# Dark-state polariton and shape-preserving storage of light

I look for the combination of a weak probe field and a ground-state coherence that does not couple to the excited level of a three-level atom. I derive its commutator and its equation of motion, bound its departure from adiabatic transport, and use the solution to transfer a light pulse to a spin wave.

## 1. Premises and conventions

**Atoms.** I take $N$ identical atoms at fixed positions in a one-dimensional lattice of $M$ sites, period $d$ and length $L=Md$, with $\nu=N/M$ atoms on each site. Atom $j$ has position $\mathbf r_j$, and its coordinate $z_j$ along the lattice is that of its site. Each atom has two lower levels $|1\rangle$, $|2\rangle$ and an excited level $|3\rangle$, and I write $\sigma^j_{ab}=|a\rangle_j\langle b|$. The level spacings are the same on all sites, the atoms do not interact directly, and the coherence between the lower levels does not decay. The state with all atoms in $|1\rangle$ and no photon is $|\mathrm{vac}\rangle$.

**Probe.** The probe is a quantised field in one transverse mode, uniform over an area $A$ that contains the atoms. It travels towards $+z$, and its carrier frequency $\omega=ck$ is resonant with the transition $1\leftrightarrow3$. I keep the forward wave and omit diffraction and reflection by the lattice. With periodic boundary conditions over $L$, the positive-frequency part of the electric field is

$$\sqrt{\frac{\hbar\omega}{2\varepsilon_0AL}}\;\hat E(z)\,e^{i(kz-\omega t)},\qquad \hat E(z)=\sum_q\hat a_q e^{iqz},\qquad [\hat a_q,\hat a_{q'}^\dagger]=\delta_{qq'}.$$

The wave numbers $q$ are multiples of $2\pi/L$ in the zone $-\pi/d<q\le\pi/d$, and the occupied ones obey $|q|\ll k,\ \pi/d$. The envelope is dimensionless, and the photon number is $L^{-1}\int\hat E^\dagger\hat E\,dz$. With a real dipole matrix element $\mu$ and the density $\rho=\nu/(Ad)$, the single-atom and collective couplings are

$$g=\mu\sqrt{\frac{\omega}{2\hbar\varepsilon_0AL}},\qquad G=g\sqrt N=\mu\sqrt{\frac{\omega\rho}{2\hbar\varepsilon_0}}.\tag{1}$$

**Control.** The control is a classical field of wave vector $\mathbf k_c$, resonant with $2\leftrightarrow3$. Its Rabi frequency $\Omega_c(t)\ge0$ is real and the same at every atom, and I define it so that the coupling matrix element is $-\hbar\Omega_c/2$. It has a continuous first derivative and a piecewise continuous second derivative. I use the dipole and rotating-wave approximations, and each field drives its own transition and no other.

**Decay.** Each atom in $|3\rangle$ emits into other modes independently, at the population decay rate $2\gamma>0$. I follow the part of the state in which no such photon has been emitted. It evolves with $H-i\hbar\gamma\sum_j\sigma^j_{33}$, where $H$ is the Hamiltonian below, and its squared norm is the probability of no emission.

**Excitation.** An excitation is a probe photon or an atom outside $|1\rangle$. I first solve the problem for one excitation. For several I take the low-excitation limit defined in Section 4.

## 2. Hamiltonian and collective operators

I go to the frame rotating with both carriers. I also multiply $|3\rangle_j$ by $e^{ikz_j}$ and $|2\rangle_j$ by $e^{i(kz_j-\mathbf k_c\cdot\mathbf r_j)}$. These phases are constant because the atoms are fixed, and they remove the spatial carriers from both couplings:

$$\frac H\hbar=\sum_q cq\,\hat a_q^\dagger\hat a_q-\sum_j\left[g\hat E(z_j)\sigma^j_{31}+\frac{\Omega_c}{2}\sigma^j_{32}+\text{h.c.}\right].\tag{2}$$

Each term conserves the number of excitations. The probe couples to Fourier components of the atomic coherences, so I define

$$\hat p_q=\frac1{\sqrt N}\sum_j\sigma^j_{13}e^{-iqz_j},\qquad \hat s_q=\frac1{\sqrt N}\sum_j\sigma^j_{12}e^{-iqz_j}.$$

For two wave numbers of the zone, the geometric sum over the equally filled sites gives

$$\sum_j e^{i(q-q')z_j}=N\delta_{qq'}.\tag{3}$$

The corresponding envelopes are defined by $\sqrt N\hat P(z)=\sum_q\hat p_qe^{iqz}$ and $\sqrt N\hat S(z)=\sum_q\hat s_qe^{iqz}$. At a lattice site, the sum over the $M$ wave numbers selects the atoms of that site with weight $M/N=1/\nu$. Thus $\hat P$ and $\hat S$ are the optical coherence $\sigma_{13}$ and the spin coherence $\sigma_{12}$ per atom, averaged over a site. I call $\hat S$ the spin wave.

## 3. Linear equations of motion

For one atom $[\sigma_{ab},\sigma_{ef}]=\delta_{be}\sigma_{af}-\delta_{fa}\sigma_{eb}$, and operators of different atoms commute. The Heisenberg equations from (2) are therefore

$$\begin{aligned}
\dot{\hat a}_q&=-icq\,\hat a_q+iG\hat p_q,\\
\dot\sigma^j_{13}&=ig\hat E(z_j)(\sigma^j_{11}-\sigma^j_{33})+\tfrac i2\Omega_c\sigma^j_{12},\\
\dot\sigma^j_{12}&=\tfrac i2\Omega_c\sigma^j_{13}-ig\hat E(z_j)\sigma^j_{32}.
\end{aligned}\tag{4}$$

Let $|\chi(t)\rangle$ be a state with one excitation. For each operator I denote the amplitude by the same letter without a hat, as in $a_q=\langle\mathrm{vac}|\hat a_q|\chi\rangle$. Since $\langle\mathrm{vac}|H=0$, these amplitudes obey (4) taken between $\langle\mathrm{vac}|$ and $|\chi\rangle$.

The two products in (4) then simplify, because $\langle\mathrm{vac}|(\sigma^j_{11}-\sigma^j_{33})=\langle\mathrm{vac}|$ and $\langle\mathrm{vac}|\sigma^j_{32}=0$. The decay term adds $-\gamma$ times the amplitude of $\sigma^j_{13}$ to the second line. I multiply the atomic equations by $e^{-iqz_j}/\sqrt N$, sum over atoms and use (3):

$$\begin{aligned}
\dot a_q&=-icq\,a_q+iGp_q,\\
\dot p_q&=-\gamma p_q+iGa_q+\tfrac i2\Omega_cs_q,\\
\dot s_q&=\tfrac i2\Omega_cp_q.
\end{aligned}\tag{5}$$

For one excitation no linearisation was needed. Different wave numbers do not mix, because the control and the filling are uniform. Summing with $e^{iqz}$ gives the local form

$$(\partial_t+c\,\partial_z)E=igNP,\qquad \partial_tP=-\gamma P+igE+\tfrac i2\Omega_cS,\qquad \partial_tS=\tfrac i2\Omega_cP.\tag{6}$$

## 4. The polariton and its commutator

In (5) the excited level is driven by the single combination $Ga_q+\Omega_cs_q/2$. To separate it from the orthogonal combination I introduce a frequency $W$ and an angle $0<\theta\le\pi/2$:

$$W=\sqrt{G^2+\Omega_c^2/4},\qquad G=W\sin\theta,\qquad \frac{\Omega_c}2=W\cos\theta,\qquad \tan\theta=\frac{2g\sqrt N}{\Omega_c(t)}.\tag{7}$$

The factor 2 in the tangent comes from my convention for $\Omega_c$. The dark and bright polaritons are

$$\hat\Psi=\cos\theta\,\hat E-\sin\theta\,\sqrt N\hat S,\qquad \hat\Phi=\sin\theta\,\hat E+\cos\theta\,\sqrt N\hat S,\tag{8}$$

with Fourier components $\hat\Psi_q=\cos\theta\,\hat a_q-\sin\theta\,\hat s_q$ and $\hat\Phi_q=\sin\theta\,\hat a_q+\cos\theta\,\hat s_q$. The driving combination is $W\Phi_q$. The atom–field part of (2), applied to $\hat\Psi_q^\dagger|\mathrm{vac}\rangle$, gives

$$-\hbar\left(G\cos\theta-\tfrac12\Omega_c\sin\theta\right)\hat p_q^\dagger|\mathrm{vac}\rangle=0.$$

The two paths to $|3\rangle$ cancel, and this is the sense in which $\hat\Psi$ is dark.

For the commutator I use $[\sigma_{12},\sigma_{21}]=\sigma_{11}-\sigma_{22}=1-2\sigma_{22}-\sigma_{33}$, where the last form follows from the completeness of the three levels. Photon operators commute with atomic ones, so with (3)

$$[\hat\Psi_q,\hat\Psi_{q'}^\dagger]=\delta_{qq'}-\frac{\sin^2\theta}{N}\sum_je^{-i(q-q')z_j}\left(2\sigma^j_{22}+\sigma^j_{33}\right),\qquad[\hat\Psi_q,\hat\Psi_{q'}]=0.\tag{9}$$

The correction is diagonal in the basis of atomic product states, and each atom outside $|1\rangle$ contributes at most $2/N$ to its modulus. On states with at most $n$ excitations its norm is therefore at most $2n/N$.

For a localised pulse I take a mode function $u(z)=\sum_qu_qe^{iqz}$ with $\sum_q|u_q|^2=1$ and form $\hat C=\sum_qu_q^*\hat\Psi_q$. Summing (9) with the weights $u_q^*u_{q'}$ replaces the phase factor by $|u(z_j)|^2$, so on the same states

$$\left\|[\hat C,\hat C^\dagger]-1\right\|\le\frac{2n}{N_u},\qquad N_u=\frac{N}{\max_z|u(z)|^2}.\tag{10}$$

Here $N_u$ measures the number of atoms under the pulse. **The dark polariton is bosonic in the limit $N_u\to\infty$ at fixed $n$.** This limit, taken at fixed $G$, is my low-excitation limit. In it I treat $\hat p_q$ and $\hat s_q$ as independent boson modes with the linear dynamics (5).

## 5. Equations in the polariton basis

The transformation (8) is a rotation, with the inverse

$$a_q=\cos\theta\,\Psi_q+\sin\theta\,\Phi_q,\qquad s_q=-\sin\theta\,\Psi_q+\cos\theta\,\Phi_q.\tag{11}$$

I differentiate $\Psi_q$ and $\Phi_q$, including the time dependence of $\theta$, and insert (5) and (7):

$$\begin{aligned}
\dot\Psi_q&=-\dot\theta\,\Phi_q-icq\cos\theta\,a_q+iW(\cos\theta\sin\theta-\sin\theta\cos\theta)\,p_q,\\
\dot\Phi_q&=\dot\theta\,\Psi_q-icq\sin\theta\,a_q+iW(\sin^2\theta+\cos^2\theta)\,p_q.
\end{aligned}$$

The optical coherence drops out of the first line. I eliminate $a_q$ with (11) and abbreviate

$$v(t)=c\cos^2\theta,\qquad \kappa_q(t)=\dot\theta+icq\sin\theta\cos\theta.$$

The vector $\mathbf y=(\Psi_q,\Phi_q,p_q)^T$ then obeys

$$\dot{\mathbf y}=K\mathbf y,\qquad K=\begin{pmatrix}-iqv&-\kappa_q&0\\ \kappa_q^*&-icq\sin^2\theta&iW\\0&iW&-\gamma\end{pmatrix}.\tag{12}$$

This system is equivalent to (5). In position space its first row reads

$$\left(\partial_t+c\cos^2\theta\,\partial_z\right)\Psi=-\left(\dot\theta+c\sin\theta\cos\theta\,\partial_z\right)\Phi.\tag{13}$$

The dark polariton is thus coupled to the bright one in two ways: through the change of the angle, and through the spatial variation of the envelope.

Apart from its last diagonal entry, $K$ is anti-Hermitian:

$$K+K^\dagger=\mathrm{diag}(0,0,-2\gamma).\tag{14}$$

It follows that $d|\mathbf y|^2/dt=-2\gamma|p_q|^2$, so that norm is lost at a rate proportional to the population of the excited level.

## 6. The adiabatic limit, with an error bound

I start from a purely dark state of one excitation,

$$\Psi(z,0)=u(z),\qquad \Phi(z,0)=P(z,0)=0,$$

and define the displacement

$$Z(t)=\int_0^tv(t')\,dt'=c\int_0^t\cos^2\theta(t')\,dt'.\tag{15}$$

My method is to construct a trial solution with no bright component and to bound its distance from the solution of (12).

**Trial solution.** With $\Phi_q=0$, the first row of (12) gives $\Psi_q=u_qe^{-iqZ}$. The second row then requires $\kappa_q^*\Psi_q+iWp_q=0$, which fixes a small optical coherence $p_q=i\kappa_q^*\Psi_q/W$. I therefore set

$$\mathbf y_0=u_q\begin{pmatrix}e^{-iqZ}\\0\\ih_q\end{pmatrix},\qquad h_q(t)=\frac{\kappa_q^*}{W}\,e^{-iqZ}.\tag{16}$$

The first two rows hold by construction. The third leaves a residual $r$, so that with $\mathbf e_3=(0,0,1)^T$

$$\dot{\mathbf y}_0=K\mathbf y_0+r\,\mathbf e_3,\qquad r=iu_q\left(\dot h_q+\gamma h_q\right).$$

The smoothness assumed for $\Omega_c$ makes $h_q$ continuous and $r$ piecewise continuous.

**Growth of the error.** The difference $\boldsymbol\delta=\mathbf y-\mathbf y_0$ obeys $\dot{\boldsymbol\delta}=K\boldsymbol\delta-r\,\mathbf e_3$. Its initial value has the squared norm $|u_q|^2|h_q(0)|^2$. The residual acts on the same component as the damping, so I can use (14) and complete the square:

$$\frac{d|\boldsymbol\delta|^2}{dt}=-2\gamma|\delta_3|^2-2\,\mathrm{Re}(\delta_3^*r)=\frac{|r|^2}{2\gamma}-2\gamma\left|\delta_3+\frac r{2\gamma}\right|^2\le\frac{|r|^2}{2\gamma}.$$

Integration over time gives $|\boldsymbol\delta(t)|^2\le|u_q|^2B_q(t)$, with

$$B_q(t)=|h_q(0)|^2+\frac1{2\gamma}\int_0^t\left|\dot h_q+\gamma h_q\right|^2dt'.\tag{17}$$

The first two components of $\boldsymbol\delta$ are $\Psi_q-u_qe^{-iqZ}$ and $\Phi_q$. I keep these, sum over $q$ and apply Parseval's theorem:

$$\frac1L\int_0^L\left(\left|\Psi(z,t)-u(z-Z)\right|^2+|\Phi(z,t)|^2\right)dz\le\bar B(t),\qquad \bar B=\sum_q|u_q|^2B_q.\tag{18}$$

**The limit.** I define the adiabatic limit by multiplying $G$ and $\Omega_c$ by a common factor that tends to infinity, while $\theta(t)$, $\gamma$ and $u$ stay fixed. Then $\kappa_q$ and $Z$ are unchanged, $h_q$ falls as the inverse of that factor, and $\bar B$ falls as its inverse square. By (18), $\Phi$ tends to zero and $\Psi$ tends to the displaced initial profile in the mean square. The limiting polariton satisfies

$$\boxed{\left(\partial_t+c\cos^2\theta(t)\,\partial_z\right)\Psi=0,\qquad \Psi(z,t)=u\big(z-Z(t)\big).}\tag{19}$$

The velocity depends on time but not on position. All parts of the envelope therefore move through the same distance, and the shape is preserved.

**The condition at finite coupling.** A sufficient condition for (19) is $\bar B\ll1$. To read it, I expand $|\dot h_q+\gamma h_q|^2=|\dot h_q|^2+\gamma^2|h_q|^2+\gamma\,d|h_q|^2/dt$ in (17):

$$B_q=\frac{|h_q(0)|^2+|h_q(t)|^2}2+\frac\gamma2\int_0^t|h_q|^2dt'+\frac1{2\gamma}\int_0^t|\dot h_q|^2dt',\tag{20}$$

where

$$|h_q|^2=\frac{\dot\theta^2+c^2q^2\sin^2\theta\cos^2\theta}{W^2}.$$

The denominator obeys $W\ge G$, so the bound stays finite when the control passes to zero.

To interpret the middle term I introduce $\ell=\gamma c/G^2$. For a stationary probe without control, (6) gives $P=igE/\gamma$ and $\partial_zE=-E/\ell$, so $\ell$ is the amplitude absorption length. Using $W=G/\sin\theta$, I find

$$\gamma\int_0^t|h_q|^2dt'=\gamma\int_0^t\frac{\dot\theta^2}{W^2}dt'+q^2\ell\int_0^tv\sin^4\theta\,dt'\le\frac\gamma{G^2}\int_0^t\dot\theta^2dt'+q^2\ell Z.$$

If the angle turns monotonically, it sweeps at most $\pi/2$, so $\int_0^t\dot\theta^2dt'\le(\pi/2)\max|\dot\theta|$. The middle term is then small for $\max|\dot\theta|\ll G^2/\gamma$ and $q^2\ell Z\ll1$, that is, for a slow turn and an envelope whose occupied wave numbers all correspond to lengths $1/|q|$ long compared with $\sqrt{\ell Z}$. The first term of (20) asks for a small excited-state amplitude at the two ends of the interval, and the last limits how fast that amplitude changes.

## 7. Storage and retrieval

With $\Phi=0$, equations (11) and (19) give the field and the spin wave separately:

$$E(z,t)=\cos\theta(t)\,u(z-Z),\qquad \sqrt N\,S(z,t)=-\sin\theta(t)\,u(z-Z).\tag{21}$$

Both have the profile $u$. The control sets their weights, which are $\cos^2\theta$ for the photon and $\sin^2\theta$ for the spin excitation.

**Switching off.** Let the control fall from $\Omega_0$, with angle $\theta_0$, to zero at time $T$. Then $\theta=\pi/2$, the velocity and the field vanish, and (21) leaves

$$\boxed{\sqrt N\,S(z,T)=-\,u\big(z-Z(T)\big)=-\frac{E\big(z-Z(T),0\big)}{\cos\theta_0}.}\tag{22}$$

The spin wave is a copy of the initial field envelope, in modulus and in phase, up to a constant factor and a displacement. The form of the ramp enters (22) through the single number $Z(T)$.

At finite coupling, $\Psi=-\sqrt NS$ at time $T$, so (18) bounds the mean-square error of (22) by $\bar B(T)$. The triangle inequality then bounds the probability $\eta$ that the excitation is stored in the spin wave:

$$\eta=\frac NL\int_0^L|S(z,T)|^2dz\ge\left(1-\sqrt{\bar B(T)}\right)^2\qquad\text{for }\bar B(T)<1.\tag{23}$$

**Holding and reading.** While $\Omega_c=0$, the last equation of (6) keeps $S$ constant. In that interval $h_q=0$, so the bound (17) does not grow. When the control returns to an angle $\theta_1$, solution (21) continues and the field reappears with the same spatial profile. Its amplitude is the initial one times $\cos\theta_1/\cos\theta_0$. Its duration at a fixed point is the initial one times $\cos^2\theta_0/\cos^2\theta_1$, the inverse ratio of the velocities.

**Quantum states.** In the low-excitation limit the generator of the evolution is quadratic in boson operators, conserves their number and annihilates the vacuum. It therefore transforms a product of creation operators factor by factor, each as in the one-excitation problem. I define

$$\hat C^\dagger(t)=\sum_qu_qe^{-iqZ(t)}\left[\cos\theta(t)\,\hat a_q^\dagger-\sin\theta(t)\,\hat s_q^\dagger\right].$$

Equation (19) says that $\hat C^\dagger(0)|\mathrm{vac}\rangle$ evolves into $\hat C^\dagger(t)|\mathrm{vac}\rangle$. Hence, in this limit and for coefficients $f_n$ that vanish above a fixed $n$,

$$\sum_n\frac{f_n}{\sqrt{n!}}\,[\hat C^\dagger(0)]^n|\mathrm{vac}\rangle\;\longrightarrow\;\sum_n\frac{f_n}{\sqrt{n!}}\,[\hat C^\dagger(t)]^n|\mathrm{vac}\rangle.\tag{24}$$

For $\theta\to0$ the operator $\hat C^\dagger$ creates a photon, and for $\theta=\pi/2$ it creates a spin excitation. The coefficients $f_n$ are unchanged, so the state of the light mode is transferred to the spin-wave mode. Mixed states follow by linearity.

**Entry from free space.** The transfer does not require a small initial angle. To show this I apply (6) to a slab $0<z<L$ with no atoms outside, at constant control. The field equation is of first order with a bounded source, so $E$ is continuous at the entrance. An incoming envelope $E_{\rm in}(t)$ then continues, by (21), as $E_{\rm in}(t-z/v)$, and its length is compressed by $v/c=\cos^2\theta_0$. Once the pulse lies within the slab,

$$\frac1L\int|\Psi|^2dz=\frac{1}{L\cos^2\theta_0}\int\left|E_{\rm in}(t-z/v)\right|^2dz=\frac cL\int|E_{\rm in}(t')|^2dt'.$$

The right side is the time integral of the incoming photon flux. In the adiabatic limit each incoming photon thus becomes one dark polariton, for any $\theta_0<\pi/2$ at which the compressed pulse fits in the slab.

## 8. Spreading at constant control

For constant control I can also find the leading change of shape. A solution of (5) proportional to $e^{\Lambda t}$ requires

$$(\Lambda+icq)\left[\Lambda(\Lambda+\gamma)+\tfrac14\Omega_c^2\right]+G^2\Lambda=0,$$

which I rearrange with (7) into

$$W^2\Lambda+icqW^2\cos^2\theta+\Lambda(\Lambda+\gamma)(\Lambda+icq)=0.$$

At $q=0$ the dark polariton is the simple root $\Lambda=0$, so this root has a power series in $q$. The first-order term is $\Lambda_1=-iqv$. At second order, $W^2\Lambda_2+\gamma\Lambda_1(\Lambda_1+icq)=0$, and $\Lambda_1+icq=icq\sin^2\theta$. Therefore

$$\Lambda=-iqv-Dq^2+O(q^3),\qquad D=\frac{\gamma c^2\sin^2\theta\cos^2\theta}{W^2}=v\ell\sin^4\theta.\tag{25}$$

I apply this to a pulse made of the eigenmodes (25) alone, each normalised and taken with the amplitude $u_q$. For its envelope I choose a Gaussian, $u\propto\exp[-(z-z_0)^2/4w^2]$, whose squared modulus has the root-mean-square width $w$. I take $d\ll w\ll L$ and replace sums over $q$ by integrals. The spectral weight is $|u_q|^2\propto e^{-2w^2q^2}$, with the moments

$$\langle q^2\rangle=q_0^2,\qquad\langle q^4\rangle=3q_0^4,\qquad q_0=\frac1{2w}.$$

To second order in $q$, (25) multiplies each amplitude by $e^{-iqvt-Dq^2t}$. To this order the envelope of such a pulse of eigenmodes remains Gaussian, with the width $w(t)$ and the surviving probability

$$w(t)=\sqrt{w^2+Dt},\qquad \frac{\int e^{-2(w^2+Dt)q^2}dq}{\int e^{-2w^2q^2}dq}=\frac{w}{w(t)}.\tag{26}$$

Since $Dt\le\ell Z$, the second-order spreading (26) is small compared with $w$ for $w\gg\sqrt{\ell Z}$, the same length condition as in Section 6.

The storage result (22) and the state transfer (24) rest on these premises: fixed atoms with equal filling, one forward probe mode, resonance of both fields, a uniform control, independent decay of the excited level, no decay of the spin coherence, a pulse contained in the lattice, fixed $n$ with $N_u\to\infty$, and the adiabatic limit. For one excitation at finite coupling, (18) and (23) replace that limit.

## 9. Illustration: Rb atoms in a one-dimensional lattice

I represent Rb atoms in a one-dimensional optical lattice by the three-level model above. All parameters in the table are assumed round values, and the results are those of this model.

| Assumed parameter | Value |
|---|---|
| Probe wavelength $2\pi/k$ | 800 nm |
| Dipole matrix element $\mu$ | 2.5 $ea_0$ |
| Coherence decay rate $\gamma/2\pi$ | 3 MHz |
| Lattice period $d$ | 500 nm |
| Number of sites $M$ | 6000 |
| Atoms per site $\nu$ | 5000 |
| Mode area $A$ | 0.01 mm² |

Here $e$ is the elementary charge and $a_0$ the Bohr radius. The lattice has the length $L$ = 3 mm and holds $N$ = 3.00 × 10⁷ atoms at the density $\rho$ = 1.00 × 10¹² cm⁻³. Equation (1) gives $G/2\pi$ = 3.79 GHz, and the absorption length is $\ell$ = 9.98 µm.

**Initial state.** I choose $\Omega_0/2\pi$ = 10 MHz and one dark excitation in a Gaussian mode of width $w$ = 0.25 mm, centred in the lattice. By (7) its photon weight is $\cos^2\theta_0$ = 1.74 × 10⁻⁶, and its velocity is $v_0$ = 522 m/s. The width corresponds to a duration $w/v_0$ = 479 ns, or to a length of 143 m in free space.

For this mode $N_u=\sqrt{2\pi}\,Nw/L$ = 6.27 × 10⁶. The bound (10) on the departure from the boson commutator is then 3.19 × 10⁻⁷ per excitation.

If the control were left on while a pulse of the same width, made of the eigenmodes (25), drifted through the distance $L/2$, equation (26) would give a width of 0.278 mm and a surviving probability of 0.898.

**The ramp.** Instead I start from the purely dark state and switch the control off at once, over $T$ = 500 ns, according to

$$\Omega_c(t)=\Omega_0\cos^2\frac{\pi t}{2T},\qquad 0\le t\le T.$$

Its derivative vanishes at both ends, so it joins smoothly to the holding interval. Numerical integration of (15) gives the stopping distance $Z(T)$ = 97.9 µm. For $\Omega_0\ll2G$ the velocity reduces to $v_0\cos^4(\pi t/2T)$, whose integral is $3v_0T/8$ = 97.9 µm.

To evaluate the error bound I write $h_q=(\alpha+iq\beta)e^{-iqZ}$. From (7), $\dot\theta=-G\dot\Omega_c/2W^2$ and $\sin\theta\cos\theta=G\Omega_c/2W^2$, so

$$\alpha=-\frac{G\dot\Omega_c}{2W^3},\qquad\beta=-\frac{cG\Omega_c}{2W^3}.$$

With $X=\dot\alpha+\gamma\alpha$ and $Y=\dot\beta+\gamma\beta-v\alpha$, differentiation gives

$$\dot h_q+\gamma h_q=\left(X+q^2v\beta+iqY\right)e^{-iqZ}.$$

I insert this in (17), use $\alpha(0)=0$ and average with the Gaussian moments:

$$\bar B(T)=q_0^2\beta(0)^2+\frac1{2\gamma}\int_0^T\left[X^2+q_0^2\left(2Xv\beta+Y^2\right)+3q_0^4v^2\beta^2\right]dt.$$

Numerical integration yields $\bar B(T)$ = 0.00259.

**A check without the adiabatic limit.** For the component $q=q_0$, I replace the ramp by eight constant steps of equal length, each at its midpoint value, and solve (5) by multiplying the matrix exponentials. The final amplitude $-s_q/u_q$ has the phase lag 0.1956 rad and the squared modulus 0.991. The adiabatic result (22) predicts the lag $q_0Z(T)$ = 0.1959 rad and unit modulus.

**Result for the model.** The smooth ramp stops the pulse after 97.9 µm. By (18), the stored spin wave differs from the displaced Gaussian of (22) by a relative root-mean-square error of at most $\sqrt{\bar B}$ = 0.051. By (23), the storage probability is at least $(1-\sqrt{\bar B})^2$ = 0.90.

The field fades without changing its shape as the control falls, and the spin wave left at time $T$ repeats the initial field profile, displaced by $Z(T)$ = 97.9 µm. The figure shows the adiabatic solution (21) for this ramp, with $w$ = 0.25 mm, $\Omega_0/2\pi$ = 10 MHz and $T$ = 500 ns. I divide $E$ and $S$ each by its own peak value at $t=0$, because the photon weight is only 1.74 × 10⁻⁶ even at the start.

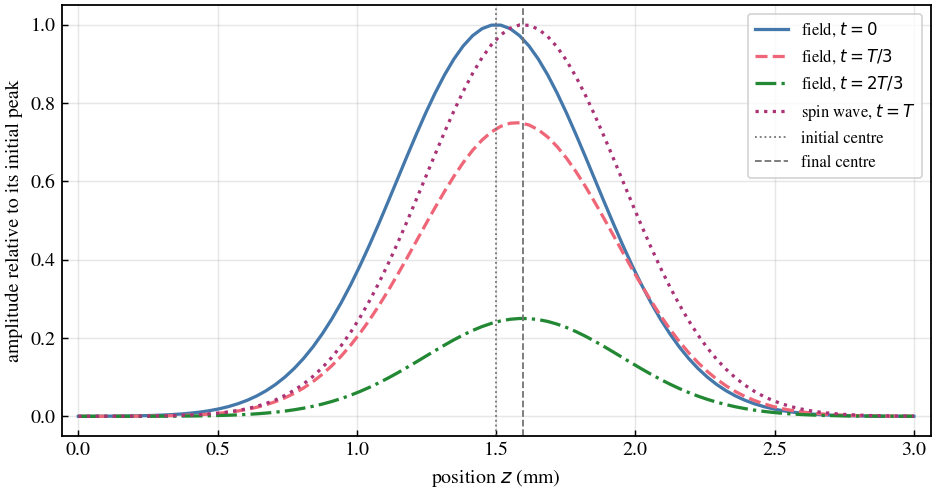

